CRITICAL BEAM TILT FOR A RESIDUE-FREE MAGNETIC PILLAR

Tilting the ion beam does two things at the foot of a pillar: it raises the sputter rate on the wall and lowers the supply of atoms from the floor. The critical tilt is the angle at which the two rates balance over one turn of the wafer.

1. Premises and conventions

Geometry. A circular pillar of radius R and height h stands alone on a flat floor. Its wall is vertical. The z axis is the wafer normal, and the floor is the plane z = 0.

Beam. The ions are parallel and have one energy. J is the number of ions per unit time and per unit area normal to the beam. The tilt θ is measured from the wafer normal, with 0 < θ < π/2. The wafer turns uniformly about its normal with period T.

Yields. Y_f is the number of atoms removed from the floor per incident ion. Y_w is the number removed from the redeposited film on the wall per incident ion. Both count atoms of all species together. Both are constants, independent of the angle of incidence.

Emission. Floor atoms leave with a cosine distribution about the floor normal and travel in straight lines.

Sticking. An atom that reaches the wall stays with probability s, where 0 < s ≤ 1. Atoms that do not stay are lost. Reflected ions, and atoms re-emitted after leaving the wall, are left out.

Shadowing. The shadow of the pillar on the floor is neglected in sections 2 to 5. Section 6 restores it and bounds its effect.

N is the number of redeposited atoms per unit wall area. The film has yield Y_w as long as N > 0.

2. Ion flux on the wall, averaged over a turn

Take a wall element with outward normal along +x. In the wafer frame the beam travels along

b = (−sin θ cos φ, −sin θ sin φ, −cos θ),

where the azimuth φ grows uniformly in time. The flux on a surface is J times the component of −b along its outward normal, if that component is positive. Hence

wall flux = J sin θ max(0, cos φ).

No part of the pillar blocks these ions. When cos φ > 0 they arrive from the side x > 0 of the tangent plane, and the convex pillar lies entirely on the other side.

The average over a turn is

(1/2π) ∫ cos φ dφ from −π/2 to π/2 = (1/2π) · 2 = 1/π.

The mean removal rate per unit wall area is therefore

W = Y_w J sin θ / π.   (1)

3. Emission from the floor

The floor normal is +z, so the floor receives the flux J cos θ at every azimuth. It emits

E = Y_f J cos θ   (2)

atoms per unit area and time.

4. Fraction of the floor emission that reaches the foot

Put the wall element at height z above the origin, facing +x. It sees floor points with x > 0. Describe them by the distance ρ from the origin and the angle β from the x axis, so that x = ρ cos β. The distance from floor point to wall element is r = √(ρ² + z²).

For cosine emission, the emitted rate per unit floor area and unit solid angle is (E/π) cos α_f, with α_f measured from the floor normal. A unit area of wall fills the solid angle cos α_w / r², with α_w measured from the wall normal. Here

cos α_f = z/r,   cos α_w = ρ cos β / r.

A half disc of floor with radius L thus sends to the wall the flux

Φ = (E/π) ∫∫ z ρ cos β / (ρ² + z²)² · ρ dρ dβ,

with 0 < ρ < L and −π/2 < β < π/2.

The β integral of cos β equals 2. With v = ρ/z and u = L/z,

Φ/E = (2/π) ∫ v²/(1 + v²)² dv from 0 to u
    = (1/π) [arctan u − u/(1 + u²)].   (3)

To check the integral, differentiate the bracket:

1/(1 + u²) − (1 − u²)/(1 + u²)² = 2u²/(1 + u²)².

This is the integrand times 2, and the bracket vanishes at u = 0.

The derivative is positive, so Φ/E rises with u. At fixed L it is largest as z → 0, that is, at the foot. There u → ∞, arctan u → π/2 and u/(1 + u²) → 0, which gives

Φ/E → 1/2.   (4)

Floor beyond L does not change this limit: the contribution of an unlimited floor is also 1/2, by letting L → ∞ in (3). On an unlimited floor the factor 1/2 holds at every height.

The deposition rate at the foot is

D = s E/2 = s Y_f J cos θ / 2.   (5)

5. Balance and critical tilt

While the film is present,

dN/dt = D − Y_w J sin θ max(0, cos φ(t)).

Integration over one turn gives

N(t + T) − N(t) = (D − W) T,   (6)

provided N stays positive during that turn. The residue does not grow from turn to turn if W ≥ D:

Y_w J sin θ / π ≥ s Y_f J cos θ / 2.

J cancels. Since cos θ > 0 and Y_w > 0, division by Y_w cos θ and multiplication by π preserve the inequality:

tan θ ≥ q,   q = (π/2) s Y_f / Y_w.   (7)

The tangent rises from 0 to ∞ on 0 < θ < π/2, so there is one critical tilt:

θ_c = arctan[(π/2) s Y_f / Y_w].   (8)

For a film that lasts through a full turn, three cases follow from (6).

• θ < θ_c: the film grows each turn.
• θ = θ_c: an existing film keeps its amount from turn to turn.
• θ > θ_c: the film loses (W − D)T per turn and is cleared in a finite time.

Clearing a residue that survives the first full turn thus needs the strict inequality. An initial amount N₀ has the turn-averaged clearing time

t_clear = N₀ / (W − D).   (9)

A cleared wall still collects atoms while it faces away from the beam. This amount is bounded. Let t₀ be the last moment at which N = 0. Then N(t) is the integral of dN/dt from t₀ to t. For θ ≥ θ_c the complete turns in that interval contribute zero or less. The remaining part is shorter than T and contributes at most DT. Hence

N ≤ D T after clearing.   (10)

The bound vanishes as T → 0. "Residue-free" means this limit of fast rotation.

Sensitivity. From θ_c = arctan q,

dθ_c / d ln q = q/(1 + q²) = (1/2) sin 2θ_c.   (11)

A small relative change of s, of Y_f or of 1/Y_w shifts the critical tilt by the same amount, because q is proportional to each of them.

6. What the floor shadow changes

Take a floor point at distance d from the wall. Seen from above, the pillar covers azimuths within ±ψ of the direction to its axis, where

sin ψ = R/(R + d).

Since ψ < π/2, the pillar blocks the beam for less than half of each turn. The lit fraction f of the turn therefore satisfies

1/2 < f ≤ 1.

The mean emission of that point is fE. On an unlimited floor the mean deposition rate then lies between D/2 and D at every height of the wall. Two statements follow:

• tan θ > q clears the wall with shadowing included.
• tan θ < q/2 lets the residue grow with shadowing included.

The lower bound is reached at the very foot. Trace a ray back from the floor point towards the pillar, at an angle χ from the direction to the axis. Its horizontal path to the wall is

ℓ = (R + d) cos χ − √(R² − (R + d)² sin² χ).

For fixed |χ| < π/2 and d → 0 this becomes R cos χ − R cos χ = 0. The ray is blocked if it meets the wall below the top, that is, if ℓ < h tan θ. This condition is met for small enough d, so f → 1/2.

As z → 0 at fixed v = ρ/z, the contributing floor points move up to the wall, and f → 1/2 for each of them. The weight in (3) is integrable and f ≤ 1, so the limit may be taken under the integral. The deposition rate at the lowest point tends to D/2, and its threshold is

tan θ = q/2 = (π/4) s Y_f / Y_w.   (12)

Equation (8) is the critical tilt with floor shadowing neglected. With shadowing included, any tilt above it is sufficient for the whole wall.

7. Numerical illustration: CoFeB/MgO pillar, Ar ions of 200 eV

The pillar is treated as a model with assumed constants for this ion energy: floor yield Y_f = 0.8, film yield Y_w = 1.2 and sticking probability s = 0.9. The results belong to this model.

Equation (7) gives

q = (π/2) × 0.9 × 0.8 / 1.2 = 0.942,

and (8) gives

θ_c = 43.3°.

With shadowing included, the threshold at the lowest point is 25.2° by (12).

Now compare two tilts at a given beam flux J = 6 × 10¹⁴ cm⁻² s⁻¹. The rates follow from (5) and (1), in atoms cm⁻² s⁻¹.

Tilt | Deposition D | Removal W
20° | 2.03 × 10¹⁴ | 7.84 × 10¹³
50° | 1.39 × 10¹⁴ | 1.76 × 10¹⁴

The first tilt lies below both thresholds, and the residue grows. The second lies above both, and the residue is removed.

The balance of removal and deposition from section 5, and its shadowed limit from section 6, appear as crossings when the rates are plotted against tilt at J = 6 × 10¹⁴ cm⁻² s⁻¹, Y_f = 0.8, Y_w = 1.2 and s = 0.9. The removal rate W first meets D/2, the deposition rate at the lowest point with shadowing, at 25.2°. It meets D, the deposition rate at the foot without shadowing, at θ_c = 43.3°.

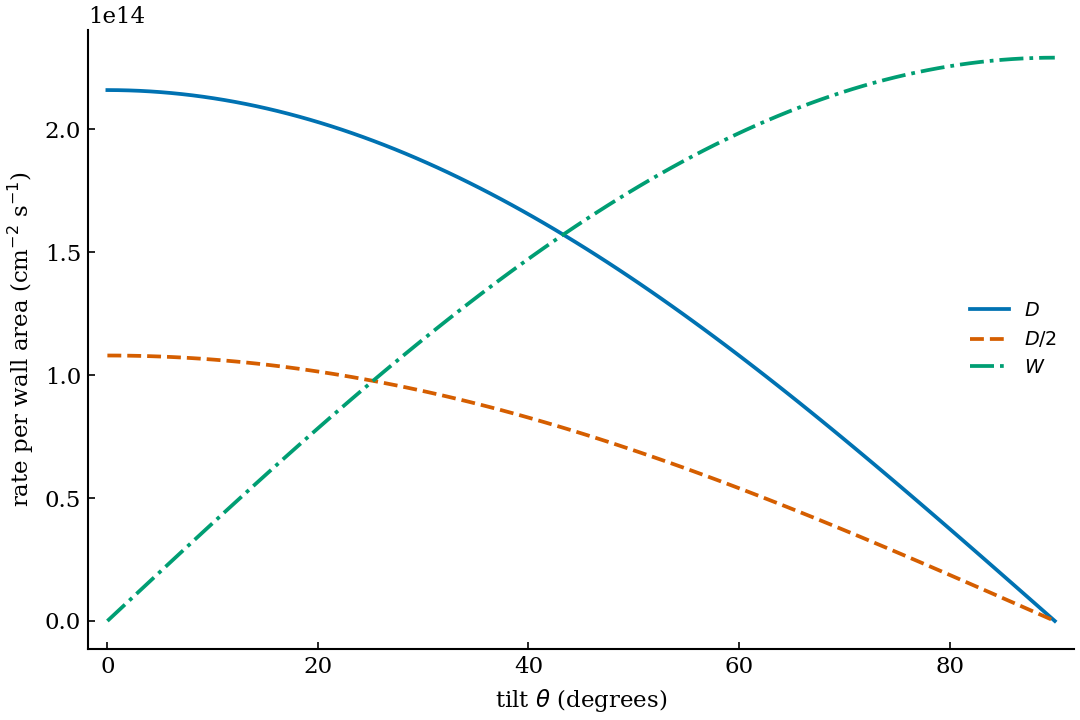

For a given initial residue N₀ = 2 × 10¹⁵ cm⁻², the turn-averaged clearing time at 50° is, from (9),

t_clear = 54.5 s.

With a given rotation period T = 1 s, the bound (10) on the amount collected after clearing is 1.39 × 10¹⁴ cm⁻², or 6.94 % of N₀.

If the assumed ratio Y_f/Y_w is raised by 10 %, the critical tilt becomes 46.0°. The tilt of 50° still exceeds it, so the model pillar is still cleared.